**Question.** A Hartley receiver multiplies its input by two local-oscillator (LO) waveforms in nominal quadrature, shifts one product by a quarter period at the intermediate frequency (IF), and adds the two. The quarter-period shift comes from an RC high-pass section in the I path and an RC low-pass section in the Q path. Resistor spread makes the Q path stronger than the I path by 0.5 dB at the IF.

(a) Derive the image rejection ratio (IRR) for a path gain ratio $a$ and an LO phase error $p$, by two different methods.
(b) Find its form for small errors.
(c) Evaluate it for the stated amplitude error, first with $p=0$ and then with an LO phase error of 2°.
(d) Find the resistor range that gives an IRR of at least 40 dB when $p=0$.
(e) State what each derivation assumes.

## Model and conventions

The LO has angular frequency $\omega_0$ and the IF is $\omega_1$, with $0<\omega_1<\omega_0$. The wanted signal lies at $\omega_0+\omega_1$ and the image at $\omega_0-\omega_1$:

$$x_w=A\cos[(\omega_0+\omega_1)t+\theta],\qquad x_i=B\cos[(\omega_0-\omega_1)t+\varphi].$$

The I mixer multiplies by $2\cos\omega_0t$ and the Q mixer by $2\sin(\omega_0t+p)$. Complex amplitudes refer to $e^{j\omega t}$, so a factor $-j$ at positive frequency is a delay of a quarter period.

Both RC sections use the same $R$ and the same $C$. They are driven by ideal voltage sources and are unloaded, and the adder weights them equally. Their transfer functions at the IF are

$$H_I=\frac{j\omega_1RC}{1+j\omega_1RC},\qquad H_Q=\frac{1}{1+j\omega_1RC},$$

and their ratio is

$$\frac{H_Q}{H_I}=\frac{1}{j\omega_1RC}=-ja,\qquad a=\frac{1}{\omega_1RC}.$$

The relative phase is therefore a quarter period for every $R$, while the gain ratio depends on $R$. With the nominal value $R_0=1/(\omega_1C)$, the gain ratio is $a=R_0/R$. The amplitude error in decibels is $20\log_{10}a$.

The IRR is the power gain from the wanted input to the IF output, divided by the power gain from the image input to the same output:

$$\mathrm{IRR}=\frac{G_w}{G_i}.$$

Its value in decibels is $10\log_{10}\mathrm{IRR}$. The parameters satisfy $a>0$ and $|p|<\pi/2$, and the case $a=1$, $p=0$, in which $G_i=0$, is excluded.

## (a) First derivation: frequency conversion coefficients

Write the real input as a sum of exponentials with amplitudes $X(\omega)$, where $X(-\omega)=X^*(\omega)$. Multiplication by $e^{j\omega_0t}$ raises each frequency by $\omega_0$, and multiplication by $e^{-j\omega_0t}$ lowers it by $\omega_0$.

**Step 1: the mixer products at $+\omega_1$.** The LO waveforms are

$$2\cos\omega_0t=e^{j\omega_0t}+e^{-j\omega_0t},$$

$$2\sin(\omega_0t+p)=-je^{jp}e^{j\omega_0t}+je^{-jp}e^{-j\omega_0t}.$$

A product component at $+\omega_1$ comes from an input component at $\omega_1+\omega_0$, lowered by $\omega_0$, or from one at $\omega_1-\omega_0$, raised by $\omega_0$. Hence

$$P_I(\omega_1)=X(\omega_0+\omega_1)+X(\omega_1-\omega_0),$$

$$P_Q(\omega_1)=je^{-jp}X(\omega_0+\omega_1)-je^{jp}X(\omega_1-\omega_0).$$

**Step 2: the output.** The adder gives

$$Y(\omega_1)=H_IP_I+H_QP_Q=H_I\,[P_I-ja\,P_Q].$$

Since $(-ja)(je^{-jp})=ae^{-jp}$ and $(-ja)(-je^{jp})=-ae^{jp}$,

$$Y(\omega_1)=H_I\left[(1+ae^{-jp})X(\omega_0+\omega_1)+(1-ae^{jp})X^*(\omega_0-\omega_1)\right].$$

The second term uses $X(\omega_1-\omega_0)=X^*(\omega_0-\omega_1)$. The image thus reaches the IF as its complex conjugate, with its own conversion coefficient.

**Step 3: the power gains.** A real sinusoid whose positive-frequency amplitude is $Z$ has mean square $2|Z|^2$. The same factor 2 occurs at input and output, so the gains are squared moduli:

$$G_w=|H_I|^2|1+ae^{-jp}|^2=|H_I|^2(1+2a\cos p+a^2),$$

$$G_i=|H_I|^2|1-ae^{jp}|^2=|H_I|^2(1-2a\cos p+a^2).$$

The factor $|H_I|^2$ cancels because both signals leave at the same IF. Therefore

$$\boxed{\mathrm{IRR}=\frac{1+2a\cos p+a^2}{1-2a\cos p+a^2}}$$

## (a) Second derivation: energy and area of the I–Q orbit

This route stays in the time domain. It treats the two mixer outputs as coordinates of a point in a plane and finds the output power from the orbit of that point.

**Step 1: error-free orbits.** Let $I_0$ and $Q_0$ be the low-pass-filtered products of the input with $2\cos\omega_0t$ and $2\sin\omega_0t$. The product formulas for cosines and sines, with the sum-frequency terms removed, give for the wanted signal, with $u=\omega_1t+\theta$,

$$I_0=A\cos u,\qquad Q_0=-A\sin u,$$

and for the image, with $v=\omega_1t-\varphi$,

$$I_0=B\cos v,\qquad Q_0=B\sin v.$$

The wanted signal traces a circle clockwise, and the image traces one counterclockwise.

**Step 2: the errors as a linear map.** The addition theorem gives

$$a\sin(\omega_0t+p)=a\cos p\,\sin\omega_0t+a\sin p\,\cos\omega_0t.$$

Assign the relative gain $a$ of the RC sections to the Q coordinate. The actual coordinates are then

$$\begin{pmatrix}I\\Q\end{pmatrix}=M\begin{pmatrix}I_0\\Q_0\end{pmatrix},\qquad M=\begin{pmatrix}1&0\\a\sin p&a\cos p\end{pmatrix}.$$

The same matrix acts on both signals. Its determinant is $\det M=a\cos p$, which is positive for the stated range of $p$, so each circle becomes an ellipse traversed in its original sense.

**Step 3: output power from energy and area.** Let $T=2\pi/\omega_1$. Apart from the common response $H_I$, the adder output is

$$z(t)=I(t)+Q(t-T/4).$$

For a sinusoid at $\omega_1$, a quarter-period delay equals differentiation with a factor $-1/\omega_1$, so $Q(t-T/4)=-\dot Q(t)/\omega_1$. A delay leaves the mean square of $Q$ unchanged. Averaging $z^2$ over one period gives

$$\langle z^2\rangle=\langle I^2\rangle+\langle Q^2\rangle-\frac{2}{\omega_1T}\oint I\,dQ=\langle I^2+Q^2\rangle-\frac{S}{\pi}.$$

Here $S=\oint I\,dQ$ is the enclosed area, counted positive for a counterclockwise orbit. The output power is thus fixed by the mean squared radius and the signed area.

**Step 4: evaluation.** Let the error-free circle have radius $r$. On it $\langle I_0^2\rangle=\langle Q_0^2\rangle=r^2/2$ and $\langle I_0Q_0\rangle=0$, so

$$\langle I^2+Q^2\rangle=\frac{r^2}{2}\left(1+a^2\sin^2p+a^2\cos^2p\right)=\frac{r^2}{2}(1+a^2).$$

A linear map multiplies signed area by its determinant. The image therefore has $S=+\pi r^2a\cos p$ with $r=B$, and the wanted signal has $S=-\pi r^2a\cos p$ with $r=A$. Substitution gives

$$\langle z^2\rangle_w=\frac{A^2}{2}(1+a^2+2a\cos p),\qquad \langle z^2\rangle_i=\frac{B^2}{2}(1+a^2-2a\cos p).$$

Dividing each by its input mean square, $A^2/2$ or $B^2/2$, and multiplying by $|H_I|^2$ gives $G_w$ and $G_i$. Their ratio is

$$\mathrm{IRR}=\frac{1+2a\cos p+a^2}{1-2a\cos p+a^2},$$

in agreement with the first derivation.

## (b) Small errors

Put $a=1+\varepsilon$. The denominator can be rewritten as

$$D=(1-a)^2+2a(1-\cos p)=\varepsilon^2+4(1+\varepsilon)\sin^2\frac p2.$$

The quantity $4\sin^2(p/2)=2-2\cos p$ lies between $p^2-p^4/12$ and $p^2$. Hence

$$\left|D-(\varepsilon^2+p^2)\right|\le|\varepsilon|p^2+\frac{p^4}{12}.$$

Divided by $\varepsilon^2+p^2$, the right-hand side is at most $|\varepsilon|+p^2/12$, which vanishes as both errors go to zero. The numerator tends to 4. To leading order, with $p$ in radians,

$$\mathrm{IRR}\simeq\frac{4}{(a-1)^2+p^2}.$$

The meaning of $\simeq$ is that the ratio of the two sides tends to 1 as $a\to1$ and $p\to0$ together.

## (c) Values for the stated receiver

The amplitude error gives

$$a=10^{\Delta/20},$$

where $\Delta$ is the error in decibels. For $\Delta=$ 0.5 dB this is $a=$ 1.0593. Since $R/R_0=1/a$, the resistors are 5.59 % below nominal.

For $p=0$ the full formula reduces to

$$\mathrm{IRR}=\left(\frac{a+1}{a-1}\right)^2.$$

The phase error of 2° is 0.03491 rad. The results are:

| LO phase error | Full formula, dB | Small-error form, dB |
|---|---:|---:|
| 0° | 30.82 | 30.57 |
| 2° | 29.46 | 29.27 |

At fixed $a$, the numerator of the full formula rises with $\cos p$ and the denominator falls. The IRR is therefore largest at $p=0$. In this model, adjusting the LO phase alone cannot raise the IRR above 30.82 dB while the amplitude error remains.

Replacing $a$ by $1/a$ multiplies numerator and denominator by the same factor $1/a^2$. An error of the same size in decibels but of opposite sign, caused by resistors above nominal, thus gives the same IRR.

## (d) Permitted resistor range

Let $\rho$ be the required IRR as a power ratio, with $\rho>1$. For $p=0$ and $a>1$, the limiting gain ratio satisfies

$$\frac{a+1}{a-1}=\sqrt\rho,\qquad a_{\max}=\frac{\sqrt\rho+1}{\sqrt\rho-1}.$$

The left-hand side equals $1+2/(a-1)$, which falls as $a$ grows, so every $a$ between 1 and $a_{\max}$ meets the requirement. The symmetry under $a\to1/a$ supplies the other side, and the permitted range is

$$\frac{R_0}{a_{\max}}\le R\le a_{\max}R_0.$$

At $R=R_0$ the image gain is zero, so that point also meets the requirement. For 40 dB, $a_{\max}=$ 1.0202. The resistors may lie between 1.98 % below and 2.02 % above nominal.

With an LO phase error of 2° the IRR stays below the required 40 dB throughout the plotted range, whereas for $p=0$ it meets the requirement up to an amplitude error of 0.174 dB, which corresponds to $a_{\max}$. A phase error of 1° already narrows the permitted range. The curves give the full formula against $\Delta$ for resistors below nominal, with $p$ held fixed on each.

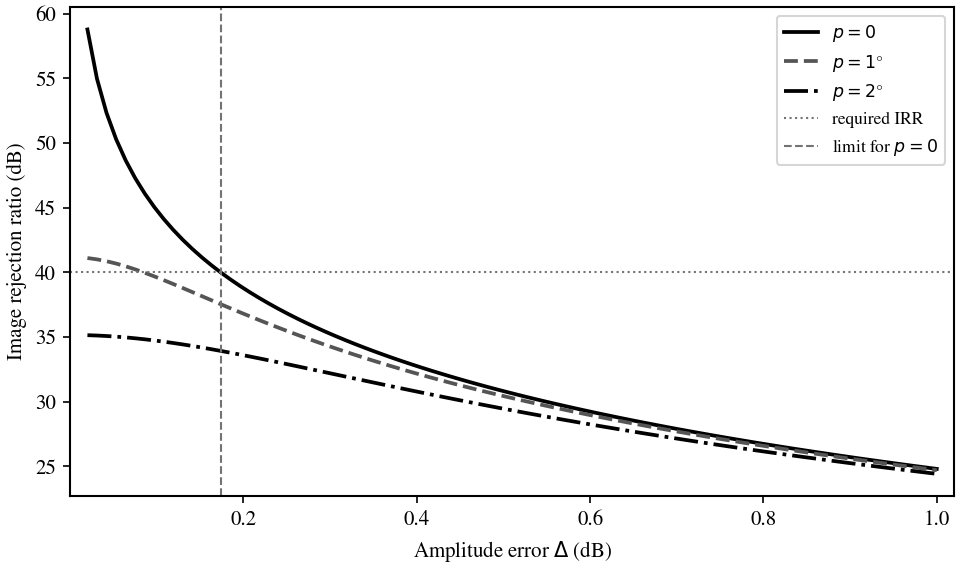

## (e) What each route assumes

**Both routes** assume linear signal paths, sinusoidal LO waveforms, equal RC products in the two sections, and equal adder weights. Each power gain is found with its own input acting alone.

**The first route** selects the output component at $\omega_1$. It needs no low-pass filter to remove the sum-frequency products, because they do not contribute to that component. It applies to each Fourier component of an extended spectrum, with $a$ evaluated at that component's IF.

**The second route** uses the total mean square of a periodic output. It therefore requires the sum-frequency products to be removed, by filters that are equal in both paths. It also requires a single steady tone, since the replacement of the delay by a derivative uses one frequency $\omega_1$.

**Location of the phase error.** Both routes place $p$ in the LO and take the IF shift as exactly a quarter period, which the equal RC products ensure. If the IF shift had an additional error $q$, so that $H_Q/H_I=-jae^{jq}$, the coefficients in the first route would become $1+ae^{j(q-p)}$ and $1-ae^{j(q+p)}$. The result would then be

$$\mathrm{IRR}=\frac{1+2a\cos(p-q)+a^2}{1-2a\cos(p+q)+a^2}.$$

Setting $q=0$ recovers the boxed formula. With both errors present, the image gain depends on their sum and the wanted gain on their difference.